\section*{Silylene and germylene delivery from a thermal boundary layer}

A hydride precursor that decomposes in the hot gas above a wafer creates a reactive intermediate, which either diffuses to the wafer or is consumed in the gas. This page derives the flux that reaches the wafer in terms of two lengths: the thickness $d$ of the layer in which the intermediate is made, and the distance $L$ over which it diffuses before it is lost. With M standing for Si or Ge, the source reaction of the model is
\begin{equation}
\mathrm{MH_4 \longrightarrow MH_2 + H_2},
\end{equation}
so the intermediate is silylene, $\mathrm{SiH_2}$, for silane and germylene, $\mathrm{GeH_2}$, for germane.

\subsection*{Premises and conventions}

\begin{enumerate}
\item \textbf{Geometry.} The wafer is the plane $z=0$ and the gas fills $z>0$. The gas is at rest, the state is steady, and nothing varies parallel to the wafer. A prime denotes $\mathrm{d}/\mathrm{d}z$.

\item \textbf{Temperature.} In a boundary layer $0\le z\le h$ the temperature falls linearly from the wafer value, $T(z)=T_w-gz$, with constant $g>0$. The temperature at the outer edge, $T_h=T_w-gh$, is positive. No intermediate is produced beyond $z=h$.

\item \textbf{Source.} The decomposition is first order, with rate coefficient $k(T)=A\exp(-E/RT)$. The prefactor $A$ and the molar activation energy $E>0$ are constants, and $R$ is the gas constant. The number density of the precursor is held uniform at its ideal-gas value at the wafer, $n_p=xp/(k_BT_w)$, where $x$ is its mole fraction, $p$ the total pressure and $k_B$ the Boltzmann constant. The model thus leaves out precursor depletion and the change of gas density with height.

\item \textbf{Transport.} The intermediate is dilute and has number density $n(z)$. Its flux along $+z$ is $-Dn'$ (Fick's law), with a constant diffusion coefficient $D$ and no thermal diffusion.

\item \textbf{Gas loss.} The intermediate is removed at the rate $k_l n$ per unit volume, with constant $k_l>0$. A reaction with a partner of uniform density, such as the carrier gas or the precursor, contributes to $k_l$ the product of that density and its bimolecular rate coefficient.

\item \textbf{Boundaries.} The wafer is perfectly absorbing, which we define to mean $n(0)=0$. The density stays bounded as $z\to\infty$.
\end{enumerate}

The delivered flux $J$ counts molecules per unit area and time and is positive toward the wafer. By premise 4 it is $J=Dn'(0)$.

\subsection*{Step 1: the balance equation}

Let $P(z)$ be the number of intermediate molecules produced per unit volume and time. In a slab between $z$ and $z+\mathrm{d}z$, diffusion brings in a net $Dn''\,\mathrm{d}z$ molecules per unit area and time, production adds $P\,\mathrm{d}z$, and gas loss removes $k_l n\,\mathrm{d}z$. In the steady state these sum to zero:
\begin{equation}
Dn''-k_l n+P(z)=0 .
\label{eq:balance}
\end{equation}
Without the source, the solutions are $e^{-z/L}$ and $e^{z/L}$, where
\begin{equation}
L=\sqrt{D/k_l}
\label{eq:L}
\end{equation}
is the loss length. The difference of two solutions of Eq.~\eqref{eq:balance} is a combination of these two exponentials. Boundedness removes the growing one, and $n(0)=0$ then removes the decaying one. The solution under premise 6 is therefore unique.

\subsection*{Step 2: the production profile}

Premises 2 and 3 give the Arrhenius source $P_A(z)=n_p\,k(T(z))$ inside the boundary layer. Factoring out its value at the wafer,
\begin{equation}
P_A(z)=P_0\,e^{-u},\qquad
P_0=n_pA\,e^{-E/RT_w},\qquad
u=\frac{E}{R}\left(\frac{1}{T(z)}-\frac{1}{T_w}\right).
\label{eq:arrhenius}
\end{equation}
For the linear profile, the difference in the bracket equals $gz/[T_w^2(1-gz/T_w)]$. We define the production length $d$, the reduced activation energy $\beta$ and the reduced height $s$ by
\begin{equation}
d=\frac{RT_w^2}{Eg},\qquad \beta=\frac{E}{RT_w},\qquad s=\frac{z}{d}.
\label{eq:d}
\end{equation}
Then $gz/T_w=s/\beta$, which is less than 1 throughout the layer because $T_h>0$, and
\begin{equation}
u=\frac{s}{1-s/\beta}.
\label{eq:u}
\end{equation}
To first order in the height, $u=s$. We therefore replace the Arrhenius source by
\begin{equation}
P(z)=P_0\,e^{-z/d}
\label{eq:source}
\end{equation}
on the whole half-space; Step 5 bounds the error that this causes in the flux. Across one production length the temperature falls by $gd=T_w/\beta$, so for $\beta\gg1$ a small fractional drop in temperature confines the source. The integral of Eq.~\eqref{eq:source} over $z>0$, the total production per unit wafer area, is $P_0d$.

\subsection*{Step 3: density and flux}

Take $L\ne d$ first and try $Ce^{-z/d}$ in Eq.~\eqref{eq:balance} with the source \eqref{eq:source}. Since $k_l=D/L^2$, the constant must satisfy
\begin{equation}
DC\left(\frac{1}{d^2}-\frac{1}{L^2}\right)+P_0=0,
\qquad\text{so}\qquad
C=-\frac{P_0}{D}\,\frac{d^2L^2}{L^2-d^2}.
\end{equation}
Adding the bounded source-free solution $-Ce^{-z/L}$ makes the density vanish at the wafer:
\begin{equation}
n(z)=\frac{P_0}{D}\,\frac{d^2L^2}{L^2-d^2}\left(e^{-z/L}-e^{-z/d}\right).
\label{eq:n}
\end{equation}
For $z>0$ the bracket has the sign of $L-d$, as does the denominator, so the density is positive. Setting $n'=0$ gives $e^{-z/L}/L=e^{-z/d}/d$, which places its single maximum at
\begin{equation}
z_m=\frac{dL}{L-d}\,\ln\frac{L}{d}.
\label{eq:zm}
\end{equation}
The derivative of the bracket in Eq.~\eqref{eq:n} at $z=0$ is $1/d-1/L=(L-d)/(dL)$. Multiplying by $D$ and by the prefactor, and cancelling $L-d$, we obtain the delivered flux
\begin{equation}
\boxed{\,J=P_0\,\frac{dL}{d+L}\,}
\label{eq:J}
\end{equation}
For $L=d$, l'H\^opital's rule turns Eq.~\eqref{eq:n} into $n=P_0d\,z\,e^{-z/d}/(2D)$. This function solves Eq.~\eqref{eq:balance} and gives $J=P_0d/2$, so Eq.~\eqref{eq:J} covers that case too.

The fraction of the total production that reaches the wafer is
\begin{equation}
\eta=\frac{J}{P_0d}=\frac{L}{d+L}.
\label{eq:eta}
\end{equation}
The bracket in Eq.~\eqref{eq:n} integrates to $L-d$, so the loss in the gas is
\begin{equation}
\int_0^\infty k_l\,n\,\mathrm{d}z=\frac{P_0d^2}{d+L}=(1-\eta)P_0d .
\end{equation}
Delivery and gas loss thus add up to the total production.

\subsection*{Step 4: the flux from a general source}

The flux can also be found without solving for the density. Multiply Eq.~\eqref{eq:balance} by $w(z)=e^{-z/L}$ and integrate the diffusion term by parts twice:
\begin{equation}
\Big[D\,(wn'-w'n)\Big]_0^\infty
+\int_0^\infty n\,(Dw''-k_lw)\,\mathrm{d}z
+\int_0^\infty wP\,\mathrm{d}z=0 .
\end{equation}
The first integral vanishes because $Dw''=k_lw$. The boundary term vanishes at infinity when $n$ and $n'$ are bounded. This holds for Eq.~\eqref{eq:n}, and also for the Arrhenius source, for which $n\propto e^{-z/L}$ beyond $z=h$. At the wafer $w=1$ and $n=0$, so the boundary term equals $-Dn'(0)$. Hence
\begin{equation}
Dn'(0)=\int_0^\infty P(z)\,e^{-z/L}\,\mathrm{d}z .
\label{eq:weight}
\end{equation}
Of the molecules born at height $z$, the fraction $e^{-z/L}$ is therefore delivered. With the source \eqref{eq:source} the integrand is $P_0e^{-z/\ell}$, where
\begin{equation}
\frac{1}{\ell}=\frac{1}{d}+\frac{1}{L},
\label{eq:ell}
\end{equation}
and the integral is $P_0\ell$, which reproduces Eq.~\eqref{eq:J}. The birth heights of the delivered molecules are distributed exponentially, with mean $\ell$.

\subsection*{Step 5: the error of the exponential source}

Let $J_A$ be the flux produced by the Arrhenius source \eqref{eq:arrhenius}. Equation~\eqref{eq:weight} gives
\begin{equation}
J_A=P_0d\int_0^{h/d}\exp\!\left(-u-\frac{d}{L}\,s\right)\mathrm{d}s ,
\label{eq:JA}
\end{equation}
with $u$ given by Eq.~\eqref{eq:u}. Since $u\ge s$ and $1+d/L=1/\eta$, the integrand is at most $e^{-s/\eta}$. Extending the range to infinity gives $J_A\le\eta P_0d=J$.

For a lower bound we use $u$ as the integration variable. Inverting Eq.~\eqref{eq:u},
\begin{equation}
s=\frac{u}{1+u/\beta},\qquad
\mathrm{d}s=\frac{\mathrm{d}u}{(1+u/\beta)^2},\qquad
u_h=\frac{E}{R}\left(\frac{1}{T_h}-\frac{1}{T_w}\right),
\end{equation}
where $u_h$ is the upper limit. Because $s\le u$, the exponential in Eq.~\eqref{eq:JA} is at least $e^{-u/\eta}$. For $y\ge0$ we also have $(1+y)^{-2}\ge1-2y$, since $(1-2y)(1+y)^2=1-3y^2-2y^3\le1$. Applying both inequalities, with $y=u/\beta$,
\begin{equation}
\frac{J_A}{P_0d}\ge\int_0^{u_h}e^{-u/\eta}\left(1-\frac{2u}{\beta}\right)\mathrm{d}u
\ge\eta\left(1-e^{-u_h/\eta}\right)-\frac{2\eta^2}{\beta}.
\end{equation}
In the last step the integral of the negative term was extended to infinity. Dividing by $\eta$ and including the upper bound,
\begin{equation}
1-\frac{2\eta}{\beta}-e^{-u_h/\eta}\le\frac{J_A}{J}\le1 .
\label{eq:bound}
\end{equation}
As $\eta<1$, the relative error of Eq.~\eqref{eq:J} under premises 1 to 6 is small for any ratio $d/L$, provided that $\beta\gg1$ and $u_h\gg1$.

\subsection*{Consequences}

For $L\gg d$, Eq.~\eqref{eq:J} tends to $P_0d$: the whole production is collected, and the flux is independent of $D$ and $k_l$. For $L\ll d$ it tends to $P_0L$: the wafer collects the equivalent of the production within one loss length, and the flux is independent of $g$.

Between these limits, $\partial\ln\ell/\partial\ln d=\eta$ and $\partial\ln\ell/\partial\ln L=1-\eta$. With Eqs.~\eqref{eq:L} and \eqref{eq:d}, and with the other parameters fixed in each derivative,
\begin{equation}
\frac{\partial\ln J}{\partial\ln g}=-\eta,\qquad
\frac{\partial\ln J}{\partial\ln D}=-\frac{\partial\ln J}{\partial\ln k_l}=\frac{1-\eta}{2}.
\label{eq:sens}
\end{equation}
At fixed $p$, $x$, $g$, $D$ and $k_l$, the wafer temperature enters through $P_0\propto T_w^{-1}e^{-E/RT_w}$ and $d\propto T_w^2$. The apparent activation energy of the delivered flux is then
\begin{equation}
E_{\mathrm{app}}\equiv RT_w^2\,\frac{\partial\ln J}{\partial T_w}=E+(2\eta-1)RT_w .
\label{eq:Eapp}
\end{equation}

\subsection*{Numerical illustration: germane in hydrogen}

Consider $\mathrm{GeH_4}$ in $\mathrm{H_2}$ at $p=50$ Torr above a wafer at $T_w=800$ K, so that the intermediate is $\mathrm{GeH_2}$. For the boundary layer we assume $x=0.001$, $g=200$ K/cm and $h=2$ cm, which make $T_h=400$ K. For the kinetics and transport we assume $A=1.0 \times 10^{13}\ \mathrm{s^{-1}}$, $E=200$ kJ/mol, $D=50\ \mathrm{cm^2/s}$ and $k_l=1.0 \times 10^{4}\ \mathrm{s^{-1}}$. These are round parameters of a model, and the results below belong to that model.

The precursor density is $n_p=6.04 \times 10^{14}\ \mathrm{cm^{-3}}$ and the rate coefficient at the wafer is $k(T_w)=0.874\ \mathrm{s^{-1}}$. Their product is $P_0=5.28 \times 10^{14}\ \mathrm{cm^{-3}\,s^{-1}}$. With $\beta=30.1$, Eqs.~\eqref{eq:d}, \eqref{eq:L} and \eqref{eq:ell} give
\begin{equation}
d=1.33\ \mathrm{mm},\qquad
L=0.707\ \mathrm{mm},\qquad
\ell=0.462\ \mathrm{mm}.
\end{equation}
The temperature falls by $26.6$ K across one production length. By Eqs.~\eqref{eq:zm} and \eqref{eq:n}, the germylene density peaks at $z_m=0.954$ mm, where it is $1.68 \times 10^{10}\ \mathrm{cm^{-3}}$, or $2.8 \times 10^{-5}$ times the precursor density.

The delivered germylene flux is
\begin{equation}
J=P_0\ell=2.44 \times 10^{13}\ \mathrm{cm^{-2}\,s^{-1}}.
\end{equation}
This is the fraction $\eta=0.347$ of the total production; since $L<d$, more germylene is lost in the gas than is delivered. Equations~\eqref{eq:sens} and \eqref{eq:Eapp} give $\partial\ln J/\partial\ln g=-0.347$, $\partial\ln J/\partial\ln k_l=-0.326$ and $E_{\mathrm{app}}=198$ kJ/mol.

With $u_h=30.1$, Eq.~\eqref{eq:bound} confines $J_A/J$ between $0.977$ and 1. Numerical integration of Eq.~\eqref{eq:JA} gives $J_A/J=0.992$, so the exponential source overestimates the flux of the Arrhenius source by $0.82\,\%$.

The delivered flux is plotted against the loss length $L$ for both sources, with $P_0$, $h$, $\beta$ and $d=1.33$ mm held at the values of the example. It follows $P_0L$ for $L\ll d$ and levels off for $L\gg d$, where $J$ approaches the total production $P_0d$; the example, at $L=0.707$ mm, lies in the crossover between these regimes. The Arrhenius flux $J_A$ falls further below $J$ as $L$ grows, but by Eq.~\eqref{eq:bound} the gap never exceeds $6.7\,\%$ of $J$.

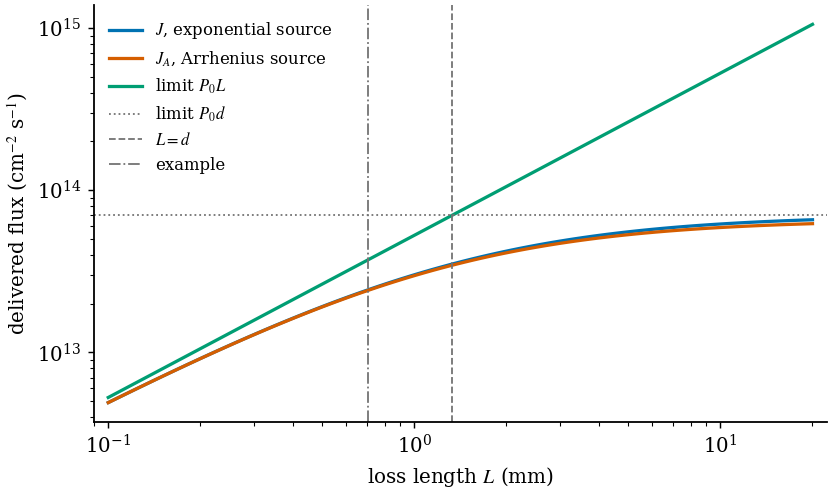

